## How a hydrogen restrictor responds when wall slip matters

Hydrogen flows at a mean pressure of 1 kPa through a restrictor of bore 1 mm and length 100 mm, with a pressure difference of 100 Pa at 300 K. How does the throughput respond if one of the following is changed and the other conditions are held?

1. The mean pressure is halved at fixed pressure difference.
2. The bore is halved.
3. The accommodation coefficient $f$ falls from 1 to 0.8.
4. The molecular mass is doubled, with the same pair potential.

### The flow law

Take steady, isothermal, fully developed laminar flow of a dilute ideal gas, without inertia or end effects, to first order in slip. The tube has radius $a$ and length $L$. Maxwell's condition at the wall is $u(a)=-s\,u'(a)$, with

$$s=\frac{2-f}{f}\lambda,\qquad \lambda=\frac{\mu}{p}\sqrt{\frac{\pi k_BT}{2m}} .$$

The axial force balance $\frac1r(r\mu u')'=dp/dz$ then gives

$$u=-\frac{1}{4\mu}\frac{dp}{dz}\left(a^2-r^2+2as\right).$$

Integration over the cross-section gives the volume flow, and multiplication by $p$ gives the throughput:

$$Q=-\frac{\pi a^4p}{8\mu}\frac{dp}{dz}\left(1+\frac{4s}{a}\right).$$

The local mass flow $mQ/k_BT$ is enhanced by the same bracket. In steady isothermal flow $Q$ is constant along the tube, and so is the product $sp$, because $\mu$ does not depend on pressure. Integrating from inlet to outlet, with mean pressure $\bar p$ and difference $\Delta p$, gives $Q=Q_v+Q_s$:

$$Q_v=\frac{\pi a^4\bar p\,\Delta p}{8\mu L},\qquad
Q_s=\frac{2-f}{f}\,\frac{\pi a^3\Delta p}{2L}\sqrt{\frac{\pi k_BT}{2m}} .$$

At fixed $\Delta p$, the slip part $Q_s$ is independent of mean pressure. The ratio $\varepsilon=Q_s/Q_v$ equals $4s/a$ evaluated at $\bar p$.

### Prediction by reasoning

1. **Half the pressure.** $Q_v$ halves and $Q_s$ stays, so $\varepsilon$ doubles. The total falls, but by less than half.
2. **Half the bore.** $Q_v$ falls to 1/16 and $Q_s$ to 1/8, so $\varepsilon$ doubles. The total ends between these two fractions of its old value.
3. **Smaller $f$.** $(2-f)/f$ rises, so $Q_s$ rises while $Q_v$ stays. The total increases.
4. **Double the mass.** For classical collisions with an unchanged potential, $\mu\propto\sqrt m$ at fixed temperature. Hence $\lambda$ and $\varepsilon$ stay, and both parts of $Q$ fall by $\sqrt2$. The mass flow, proportional to $mQ$, rises by $\sqrt2$.

### Prediction by calculation

Use a model gas with molecular mass 2.016 amu, an assumed viscosity of 9 × 10⁻⁶ Pa s and the assumed values of $f$ above. At the initial mean pressure, $s=$ 12.5 µm. Throughputs are in Pa m³/s, and $Q_0$ is the initial total.

| Case | $Q_v$ | $Q_s$ | $\varepsilon$ | $Q/Q_0$ |
|---|---|---|---|---|
| Initial | 0.00273 | 2.74 × 10⁻⁴ | 0.100 | 1 |
| Half pressure | 0.00136 | 2.74 × 10⁻⁴ | 0.201 | 0.546 |
| Half bore | 1.70 × 10⁻⁴ | 3.42 × 10⁻⁵ | 0.201 | 0.0682 |
| Smaller $f$ | 0.00273 | 4.11 × 10⁻⁴ | 0.151 | 1.05 |
| Double mass | 0.00193 | 1.94 × 10⁻⁴ | 0.100 | 0.707 |

The signs agree with the reasoning. Halving the pressure lowers the throughput by 45.4 %, and the smaller $f$ raises it by 4.56 %. In every case $s$ at the mean pressure is less than a tenth of the tube radius.

The slip part $Q_s$ stays level as the mean pressure changes, while $Q_v$ rises in proportion to it, so the total runs parallel to $Q_v$ and falls by less than half when the pressure is halved. The throughputs are plotted against $\bar p$ for the model gas at 300 K, with $\Delta p=$ 100 Pa, $f=$ 1, a bore of 1 mm and a length of 100 mm held fixed.

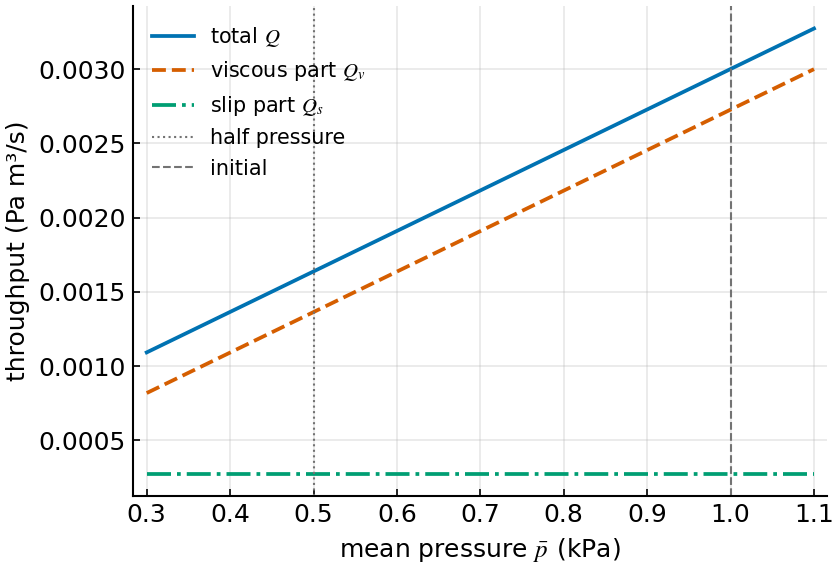

